# The Pfaff–Saalschütz summation

## Statement

### Conventions

The parameters $a,b,c$ are complex numbers, $n$ is a non-negative integer, and

$$s=c-a-b .$$

The Pochhammer symbol is $(x)_0=1$ and $(x)_k=x(x+1)\cdots(x+k-1)$ for $k\ge1$. A binomial coefficient is zero when its lower index is negative or exceeds its upper index. Powers of positive numbers are formed with the real logarithm. Powers of $1-z$ are taken on the disc $|z|<1$, with the branch that equals 1 at $z=0$.

For $c\notin\{0,-1,-2,\dots\}$ the Gauss hypergeometric series is

$$F(a,b;c;z)=\sum_{k=0}^{\infty}t_k z^k,\qquad t_k=\frac{(a)_k(b)_k}{(c)_k\,k!}. \tag{1}$$

A terminating ${}_3F_2$ series at unit argument means the finite sum

$${}_3F_2(-n,a,b;c,d;1)=\sum_{k=0}^{n}\frac{(-n)_k(a)_k(b)_k}{k!\,(c)_k(d)_k}. \tag{2}$$

It is defined when $(c)_n\ne0$ and $(d)_n\ne0$, so a lower parameter may be an integer less than or equal to $-n$. The series is called *balanced* when the sum of its lower parameters exceeds the sum of its upper parameters by 1, that is, when $d=1+a+b-c-n=1-s-n$.

### Theorem (Pfaff–Saalschütz)

If $(c)_n\neq0$ and $(c-a-b)_n\neq0$, the balanced series has the value

$$S_n(a,b;c)\equiv{}_3F_2(-n,a,b;\,c,\,1+a+b-c-n;\,1)=\frac{(c-a)_n\,(c-b)_n}{(c)_n\,(c-a-b)_n}. \tag{3}$$

With denominators cleared, the identity reads

$$\sum_{k=0}^{n}\binom nk (a)_k(b)_k\,(c+k)_{n-k}\,(c-a-b)_{n-k}=(c-a)_n(c-b)_n , \tag{4}$$

and in this form it holds for all complex $a,b,c$.

### Corollary 1 (Gauss's sum)

If $\operatorname{Re}(c-a-b)>0$ and $c\notin\{0,-1,-2,\dots\}$, the series (1) converges absolutely at $z=1$, and

$$\lim_{n\to\infty}S_n(a,b;c)=F(a,b;c;1)=\frac{\Gamma(c)\,\Gamma(c-a-b)}{\Gamma(c-a)\,\Gamma(c-b)}. \tag{5}$$

Here $1/\Gamma$ is understood to be zero at the poles of $\Gamma$.

### Corollary 2 (triple binomial sums and Dixon's identity)

Let $p,q,r$ be non-negative integers, with sum $P=p+q+r$ and minimum $\mu=\min(p,q,r)$. For integers $\ell$, and for integers $j$ with $0\le j\le\mu$, define

$$W_\ell=\binom{p+q}{p+\ell}\binom{q+r}{q+\ell}\binom{r+p}{r+\ell},\qquad M_j=\frac{(P-j)!}{(p-j)!\,(q-j)!\,(r-j)!\,(2j)!}. \tag{6}$$

Then, for every complex $x\neq0$,

$$G(x)\equiv\sum_{\ell=-\mu}^{\mu}W_\ell\,x^\ell=M_0+\sum_{j=1}^{\mu}M_j\left(2+x+\frac1x\right)^{j}. \tag{7}$$

The case $x=-1$ is Dixon's identity,

$$\sum_{\ell=-\mu}^{\mu}(-1)^\ell\binom{p+q}{p+\ell}\binom{q+r}{q+\ell}\binom{r+p}{r+\ell}=\frac{(p+q+r)!}{p!\,q!\,r!}. \tag{8}$$

## Proof of the theorem

Steps 1 to 3 derive Euler's transformation from the hypergeometric differential equation and compare Taylor coefficients in it. They use the premise $c\notin\{0,-1,-2,\dots\}$. Step 4 removes this premise, and Step 5 brings the result into the form (3).

### Step 1. The solution that is holomorphic at the origin

Define the hypergeometric operator by

$$L_{a,b,c}\,w=z(1-z)\,w''+\bigl[c-(a+b+1)z\bigr]\,w'-ab\,w .$$

Its action on a power of $z$ is

$$L_{a,b,c}\,z^k=k(k+c-1)\,z^{k-1}-\bigl[k(k-1)+(a+b+1)k+ab\bigr]z^k ,$$

and the square bracket equals $(k+a)(k+b)$. Let $w=\sum_k w_kz^k$ be holomorphic in $|z|<1$. A power series may be differentiated term by term inside its disc of convergence, so

$$L_{a,b,c}\,w=\sum_{k=0}^{\infty}\bigl[(k+1)(k+c)\,w_{k+1}-(k+a)(k+b)\,w_k\bigr]z^k .$$

Hence $L_{a,b,c}\,w=0$ is equivalent to the recurrence

$$w_{k+1}=\frac{(k+a)(k+b)}{(k+1)(k+c)}\,w_k,\qquad k=0,1,2,\dots \tag{9}$$

The denominator does not vanish, by the premise on $c$. The recurrence therefore fixes every coefficient in terms of $w_0$, and induction gives $w_k=w_0t_k$.

Conversely, the coefficients $t_k$ satisfy (9). Either they vanish from some index on, or the ratio $t_{k+1}/t_k$ tends to 1. In both cases the series (1) converges for $|z|<1$. Thus $F(a,b;c;z)$ is the unique solution of $L_{a,b,c}\,w=0$ that is holomorphic in the unit disc and equals 1 at $z=0$.

### Step 2. Euler's transformation

Put $w=(1-z)^s u$, where $u$ is holomorphic in the disc. The product rule gives

$$w'=(1-z)^s\left[u'-\frac{s\,u}{1-z}\right],\qquad w''=(1-z)^s\left[u''-\frac{2s\,u'}{1-z}+\frac{s(s-1)\,u}{(1-z)^2}\right].$$

Inserting these expressions and collecting the derivatives of $u$ yields

$$(1-z)^{-s}L_{a,b,c}\,w=z(1-z)\,u''+\bigl[c-(a+b+1+2s)z\bigr]u'+Q(z)\,u ,$$

with

$$Q(z)=\frac{s(s-1)z-s\bigl[c-(a+b+1)z\bigr]}{1-z}-ab .$$

The numerator of the fraction is $s\bigl[(s+a+b)z-c\bigr]$. Since $s+a+b=c$, it equals $-sc\,(1-z)$, and the pole at $z=1$ cancels. What remains is the constant

$$Q=-(sc+ab)=-\bigl[c^2-(a+b)c+ab\bigr]=-(c-a)(c-b).$$

In the coefficient of $u'$ one has $a+b+1+2s=(c-a)+(c-b)+1$. The operator acting on $u$ is therefore again hypergeometric:

$$L_{a,b,c}\bigl[(1-z)^su\bigr]=(1-z)^s\,L_{c-a,\,c-b,\,c}\,u . \tag{10}$$

Choose $u=F(c-a,c-b;c;z)$. By Step 1, applied with the parameters $c-a,\ c-b,\ c$, the right side of (10) vanishes. The function $(1-z)^su$ then solves $L_{a,b,c}\,w=0$, is holomorphic in the disc, and equals 1 at the origin. The uniqueness shown in Step 1 gives Euler's transformation,

$$F(a,b;c;z)=(1-z)^{c-a-b}\,F(c-a,c-b;c;z),\qquad |z|<1. \tag{11}$$

### Step 3. Comparison of coefficients

Multiplying (11) by $(1-z)^{-s}$ gives

$$(1-z)^{-s}F(a,b;c;z)=F(c-a,c-b;c;z). \tag{12}$$

The $m$-th derivative of $(1-z)^{-s}$ at $z=0$ is $(s)_m$, so its Taylor series is

$$(1-z)^{-s}=\sum_{m=0}^{\infty}\frac{(s)_m}{m!}\,z^m,\qquad |z|<1 .$$

Both series on the left of (12) converge absolutely in the disc, so their product is given by the Cauchy product. The power $z^n$ arises from the term $z^k$ of $F$ and the term $z^{n-k}$ of the binomial series, for $k=0,\dots,n$. Equal holomorphic functions have equal Taylor coefficients, and hence

$$\sum_{k=0}^{n}\frac{(a)_k(b)_k}{(c)_k\,k!}\,\frac{(s)_{n-k}}{(n-k)!}=\frac{(c-a)_n(c-b)_n}{(c)_n\,n!}. \tag{13}$$

### Step 4. The polynomial form

Splitting the product $(x)_n$ after its first $k$ factors gives

$$(x)_n=(x)_k\,(x+k)_{n-k},\qquad 0\le k\le n. \tag{14}$$

Multiply (13) by $n!\,(c)_n$. The factorials combine into $\binom nk$, and by (14) the quotient $(c)_n/(c)_k$ equals $(c+k)_{n-k}$. The result is (4), so far for $c\notin\{0,-1,-2,\dots\}$.

For fixed $a$, $b$ and $n$, both sides of (4) are polynomials in $c$. They agree at infinitely many values of $c$, so they are the same polynomial. This proves (4) for all complex $a,b,c$.

### Step 5. The balanced series

Reading the $k$ factors of $(x)_k$ in reverse order and taking a minus sign out of each gives

$$(x)_k=(-1)^k\,(1-x-k)_k. \tag{15}$$

For an integer $m\ge k$, the choice $x=m-k+1$ turns (15) into

$$\frac{m!}{(m-k)!}=(-1)^k(-m)_k . \tag{16}$$

Next, split $(s)_n$ after its first $n-k$ factors and apply (15) to the remaining $k$ factors:

$$(s)_n=(s)_{n-k}\,(s+n-k)_k=(-1)^k\,(s)_{n-k}\,(1-s-n)_k . \tag{17}$$

Now impose the premises of the theorem, $(c)_n\ne0$ and $(s)_n\neq0$. By (14) and (17), neither $(c)_k$ nor $(1-s-n)_k$ vanishes for $0\le k\le n$, so the sum in (3) is defined. Equations (16), (14) and (17) give, in that order,

$$\binom nk=\frac{(-1)^k(-n)_k}{k!},\qquad \frac{(c+k)_{n-k}}{(c)_n}=\frac1{(c)_k},\qquad \frac{(s)_{n-k}}{(s)_n}=\frac{(-1)^k}{(1-s-n)_k}.$$

Divide (4) by $(c)_n(s)_n$ and insert these three relations. The two factors $(-1)^k$ cancel, leaving

$$\sum_{k=0}^{n}\frac{(-n)_k(a)_k(b)_k}{k!\,(c)_k\,(1-s-n)_k}=\frac{(c-a)_n(c-b)_n}{(c)_n\,(s)_n}.$$

Since $1-s-n=1+a+b-c-n$, this is (3). ∎

## Proof of Corollary 1

Let $\sigma=\operatorname{Re}s>0$ and $c\notin\{0,-1,-2,\dots\}$. Then $(c)_n$ and $(s)_n$ are non-zero for every $n$, and (3) holds for every $n$. Define $\gamma_m(x)$ by

$$\frac{(x)_m}{m!}=(m+1)^{x-1}\,\gamma_m(x). \tag{18}$$

Euler's limit formula for the gamma function states that $\gamma_m(x)\to1/\Gamma(x)$ as $m\to\infty$, for every complex $x$. Each sequence $\gamma_m(x)$ is therefore bounded. For $x=c$ and $x=s$ neither a term nor the limit vanishes, so these two sequences are also bounded away from zero.

### The product side

Insert (18) for the four Pochhammer symbols on the right of (3). The factorials cancel, and the total exponent of $n+1$ is $(c-a)+(c-b)-c-s=0$. Hence

$$S_n(a,b;c)=\frac{\gamma_n(c-a)\,\gamma_n(c-b)}{\gamma_n(c)\,\gamma_n(s)}\;\longrightarrow\;\frac{\Gamma(c)\,\Gamma(s)}{\Gamma(c-a)\,\Gamma(c-b)}. \tag{19}$$

### The series side

Write the sum in (3) as

$$S_n(a,b;c)=\sum_{k=0}^nt_k\,\rho_k(n),\qquad \rho_k(n)=\frac{(-n)_k}{(1-s-n)_k}.$$

For fixed $k$, the factor $\rho_k(n)$ is a quotient of two polynomials in $n$ with the same degree and the same leading coefficient, so it tends to 1. The number of terms grows with $n$, so passing to the limit in the sum requires bounds that are uniform in $n$.

Equations (16) to (18) give

$$t_k=(k+1)^{-s-1}\,\frac{\gamma_k(a)\gamma_k(b)}{\gamma_k(c)},$$

$$\rho_k(n)=\frac{(s)_{n-k}/(n-k)!}{(s)_n/n!}=\left(\frac{n-k+1}{n+1}\right)^{s-1}\frac{\gamma_{n-k}(s)}{\gamma_n(s)} .$$

There are thus constants $A$ and $B$, independent of $k$ and $n$, such that

$$|t_k|\le A\,(k+1)^{-\sigma-1},\qquad |\rho_k(n)|\le B\left(\frac{n-k+1}{n+1}\right)^{\sigma-1}. \tag{20}$$

The first bound shows that $\sum_kt_k$ converges absolutely. Now divide the sum for $S_n$ at $k=n/2$.

**Terms with $k\le n/2$.** The ratio $(n-k+1)/(n+1)$ lies between $1/2$ and 1, and the exponent $\sigma-1$ exceeds $-1$. Therefore $|\rho_k(n)|\le2B$. The terms are bounded by the summable sequence $2B|t_k|$, which does not depend on $n$. By the dominated convergence theorem for series, this part tends to $\sum_{k=0}^\infty t_k=F(a,b;c;1)$.

**Terms with $k>n/2$.** Here $k+1>(n+1)/2$. With $j=n-k+1$, the bounds (20) give

$$\sum_{n/2<k\le n}|t_k\,\rho_k(n)|\le 2^{\sigma+1}AB\,(n+1)^{-2\sigma}\sum_{j=1}^{n+1}j^{\sigma-1}.$$

For $\sigma\ge1$ each term of the last sum is at most $(n+1)^{\sigma-1}$, so the sum is at most $(n+1)^\sigma$. For $0<\sigma<1$ the terms decrease, so the sum is at most $\int_0^{n+1}y^{\sigma-1}\,dy=(n+1)^\sigma/\sigma$. In both cases this part of $S_n$ is bounded by a constant times $(n+1)^{-\sigma}$, and it tends to zero.

It follows that $S_n\to F(a,b;c;1)$. Equating this limit with (19) proves (5). ∎

The balanced sum $S_n(a,b;c)$ is plotted against $n$ for $a=b=1/2$ and $c=3/2$, so that $s=1/2$. The points are the series summed term by term, and they lie on the curve of the product in (3), continued between the integers by $(x)_n=\Gamma(x+n)/\Gamma(x)$. The values rise from $S_0=1$ towards Gauss's sum (5), which here is $\Gamma(3/2)\,\Gamma(1/2)=\pi/2$.

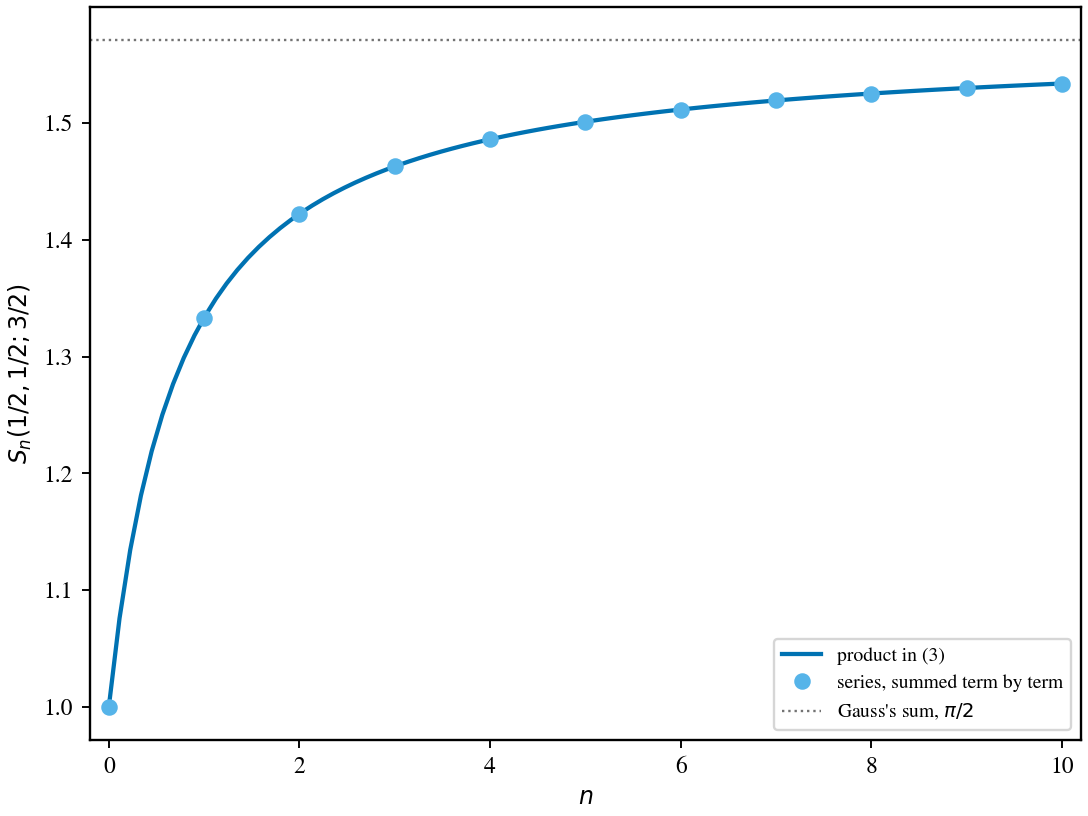

## Proof of Corollary 2

### The triple product as a balanced series

For $|\ell|\le\mu$, writing out the binomial coefficients in (6) gives

$$W_\ell=\frac{(p+q)!\,(q+r)!\,(r+p)!}{(p+\ell)!\,(p-\ell)!\,(q+\ell)!\,(q-\ell)!\,(r+\ell)!\,(r-\ell)!}, \tag{21}$$

and for $|\ell|>\mu$ at least one of the three coefficients vanishes. Both $W_\ell$ and $M_j$ are symmetric in $p,q,r$, and $W_{-\ell}=W_\ell$. The identity to be proved first is

$$W_\ell=\sum_{j=|\ell|}^{\mu}M_j\binom{2j}{j+\ell}. \tag{22}$$

By the symmetries it suffices to treat $\mu=p$ and $0\le\ell\le p$. Put $j=\ell+k$, with $k=0,\dots,p-\ell$. The general term on the right of (22) is

$$M_{\ell+k}\binom{2\ell+2k}{2\ell+k}=\frac{(P-\ell-k)!}{(p-\ell-k)!\,(q-\ell-k)!\,(r-\ell-k)!\,(2\ell+k)!\;k!}.$$

Apply (16) to the four factorials that contain $-k$, and use $(2\ell+k)!=(2\ell)!\,(2\ell+1)_k$. The four signs $(-1)^k$ multiply to 1, and the factors independent of $k$ combine into $M_\ell$. The term becomes

$$M_\ell\;\frac{(\ell-p)_k\,(\ell-q)_k\,(\ell-r)_k}{k!\,(2\ell+1)_k\,(\ell-P)_k}.$$

This is $M_\ell$ times the general term of (2), with

$$n=p-\ell,\qquad a=\ell-q,\qquad b=\ell-r,\qquad c=2\ell+1,\qquad d=\ell-P .$$

For these parameters $s=q+r+1$ and $1-s-n=\ell-P=d$, so the series is balanced. Both $c$ and $s$ are positive, so the premises of the theorem hold. By (3), the right side of (22) equals

$$M_\ell\,S_{p-\ell}(\ell-q,\ell-r;2\ell+1)=M_\ell\,\frac{(q+\ell+1)_{p-\ell}\,(r+\ell+1)_{p-\ell}}{(2\ell+1)_{p-\ell}\,(q+r+1)_{p-\ell}}. \tag{23}$$

Each Pochhammer symbol here is a quotient of factorials, so (23) is

$$\frac{(P-\ell)!}{(p-\ell)!\,(q-\ell)!\,(r-\ell)!\,(2\ell)!}\cdot\frac{(p+q)!}{(q+\ell)!}\cdot\frac{(p+r)!}{(r+\ell)!}\cdot\frac{(2\ell)!}{(p+\ell)!}\cdot\frac{(q+r)!}{(P-\ell)!}.$$

The factors $(P-\ell)!$ and $(2\ell)!$ cancel, and what remains is (21). This proves (22).

### The generating function

Multiply (22) by $x^\ell$, sum over $\ell$, and interchange the two finite sums. By the binomial theorem the inner sum is

$$\sum_{\ell=-j}^{j}\binom{2j}{j+\ell}x^\ell=x^{-j}(1+x)^{2j}=\left(2+x+\frac1x\right)^j$$

for $j\ge1$, and it is 1 for $j=0$. This gives (7). At $x=-1$ the bracket vanishes, so $G(-1)=M_0=P!/(p!\,q!\,r!)$, which is (8). ∎

## Numerical illustration: walks on the body-centred cubic lattice

Consider walks of $2N$ steps that start at the origin. Each step is one of the eight vectors $(\pm1,\pm1,\pm1)$, which join nearest neighbours of a body-centred cubic lattice with cube edge 2. Sites may be revisited. The task is to count the walks that end on the body diagonal, at a point $(2\ell,2\ell,2\ell)$, and to divide them according to the parity of $\ell$.

The signs of the three components of a step are chosen independently. One coordinate ends at $2\ell$ when $N+\ell$ of its $2N$ increments are positive, which can happen in $\binom{2N}{N+\ell}$ ways. The number of walks ending at $(2\ell,2\ell,2\ell)$ is therefore

$$W_\ell=\binom{2N}{N+\ell}^3,$$

which is (6) with $p=q=r=N$. The number of walks ending anywhere on the diagonal is $G(1)$, and the excess of even over odd $\ell$ is $G(-1)$. Equations (7) and (8) give

$$G(1)=\sum_{j=0}^N4^jM_j,\qquad G(-1)=\frac{(3N)!}{(N!)^3},\qquad M_j=\frac{(3N-j)!}{[(N-j)!]^3\,(2j)!}.$$

For $0\le\ell\le N$, equations (22) and (23) state that $W_\ell=M_\ell\,S^{(\ell)}$, where

$$S^{(\ell)}={}_3F_2(\ell-N,\ell-N,\ell-N;\,2\ell+1,\,\ell-3N;\,1)=\frac{\bigl[(N+\ell+1)_{N-\ell}\bigr]^2}{(2\ell+1)_{N-\ell}\,(2N+1)_{N-\ell}}. \tag{24}$$

Take $N$ = 3, so that each walk has 6 steps. For $\ell=0$ the series is ${}_3F_2(-3,-3,-3;1,-9;1)$. Its four terms are 1, 3, 0.75 and 0.01190, with sum 4.76190. The product in (24) is $[(4)_3]^2/[(1)_3(7)_3]$, the quotient of 14400 and 3024, which is 4.76190. The table lists the values for every non-negative $\ell$ that can be reached.

| $\ell$ | $M_\ell$ | $S^{(\ell)}$, summed term by term | $S^{(\ell)}$, from the product | $W_\ell=M_\ell S^{(\ell)}$ |
|---|---|---|---|---|
| 0 | 1680 | 4.76190 | 4.76190 | 8000 |
| 1 | 2520 | 1.33929 | 1.33929 | 3375 |
| 2 | 210 | 1.02857 | 1.02857 | 216 |
| 3 | 1 | 1 | 1 | 1 |

Of the $8^{2N}$ = 262144 walks, the number ending on the diagonal is $W_0+2(W_1+W_2+W_3)$ = 15184. The sum $\sum_j4^jM_j$ over the second column gives the same value, 15184.

The alternating sum is $W_0-2W_1+2W_2-2W_3$ = 1680, equal to Dixon's value $(3N)!/(N!)^3$ = 1680. Hence $\tfrac12[G(1)+G(-1)]$ = 8432 walks end on the diagonal with even $\ell$, and $\tfrac12[G(1)-G(-1)]$ = 6752 end on it with odd $\ell$. If all walks are equally likely, the probability of ending on the diagonal is 0.0579, and the mean of $(-1)^\ell$ over the walks that end there is $G(-1)/G(1)$ = 0.111.